Steady nitrogen activity on a GaN surface without growth

Result

Ammonia supplies N atoms at the net rate r(1 − a/a₀), and recombination removes them at k(a² − p). Here r, k > 0 are rates in N atoms per area and time. At steady state

a = [−r/a₀ + √((r/a₀)² + 4k(r + kp))] / (2k),

and a → a₀ as k → 0 with r, a₀ and p fixed.

Conventions: a is the nitrogen activity relative to ½N₂ at 1 bar, and p is the N₂ pressure divided by 1 bar. Equilibrium with N₂ therefore means a² = p. The value a₀ belongs to equilibrium with the NH₃–H₂ gas. All gases are ideal, and the crystal takes up no net nitrogen.

Smallest model: one population, four steps

Take one well-mixed, dilute population of N adatoms with density n, under a gas of fixed composition:

NH₃ → N* + ³⁄₂H₂    gain r
N* + ³⁄₂H₂ → NH₃    loss cn
2N* → N₂            loss wn²
N₂ → 2N*            gain gp

The balance is dn/dt = r − cn − wn² + gp. Setting it to zero gives a quadratic whose roots have the negative product −(r + gp)/w. The single positive root is

n = [−c + √(c² + 4w(r + gp))] / (2w).

It is stable, because the slope of dn/dt with respect to n is −(c + 2wn) < 0.

Comparison with the general statement

For dilute adatoms a = n/n₁, where n₁ is the density at a = 1. Each pair of opposite steps must balance in its own equilibrium:

N₂: g = wn₁²
NH₃–H₂: c = r/(a₀n₁)

Inserting both, dividing n by n₁ and writing k = wn₁² reproduces the general formula term by term.

What "slow" means

Let x = a/a₀ and κ = ka₀²/r. The steady balance becomes

1 − x = κ(x² − p/a₀²).

If a₀ > √p, the net supply is positive at a = √p and negative at a = a₀, so √p < a < a₀. Then x < 1, and the shortfall obeys 1 − x < κ. Recombination is slow when κ ≪ 1.

Numbers at 1300 K

The relative pressures are 0.2 for NH₃, 0.5 for H₂ and 0.3 for N₂. For NH₃ → ½N₂ + ³⁄₂H₂ the model assumes ΔG° = −100 kJ/mol. With K = exp(−ΔG°/RT),

a₀ = K P(NH₃)/P(H₂)^(3/2) = 5900.

Further assumed parameters are r = 10¹⁶ cm⁻² s⁻¹, n₁ = 10⁹ cm⁻² and w = w₀ exp(−E/k_BT) with w₀ = 0.01 cm²/s. The table uses three assumed recombination barriers E. Its last column is the drop in nitrogen chemical potential below NH₃–H₂ equilibrium, k_BT ln(a₀/a).

E (eV) | κ | a | a/a₀ | drop (meV)
2.6 | 0.00289 | 5880 | 0.997 | 0.323
2.2 | 0.103 | 5390 | 0.914 | 10.1
1.8 | 3.66 | 2380 | 0.404 | 102

A higher barrier lowers κ and moves a towards a₀. These values belong to the model surface, since they rest on its assumed parameters.

How small must κ be for the nitrogen activity to stay close to a₀? The plot shows a/a₀ against κ at fixed p = 0.3 and a₀ = 5900, with the three barriers of the table marked. The ratio is close to 1 for κ ≪ 1 and falls gradually as κ grows, to 0.618 at κ = 1.

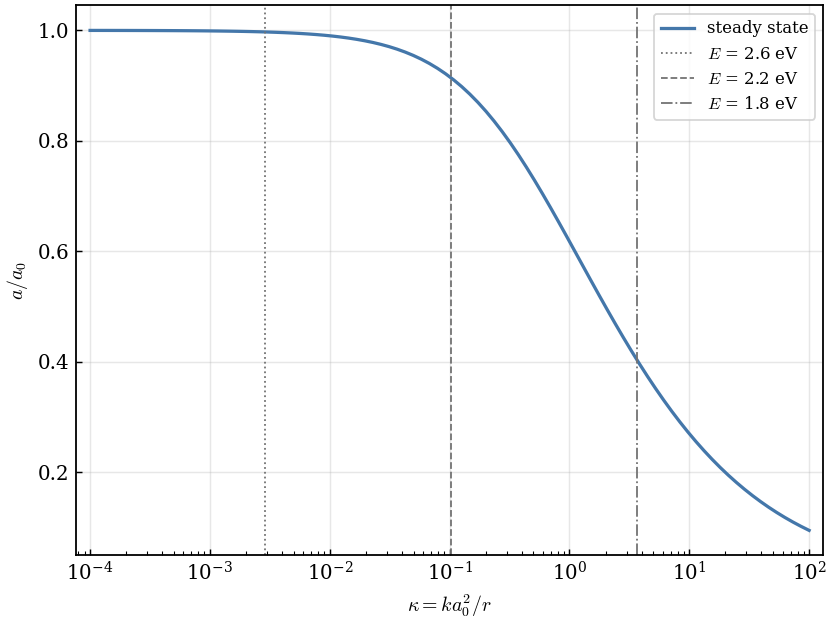

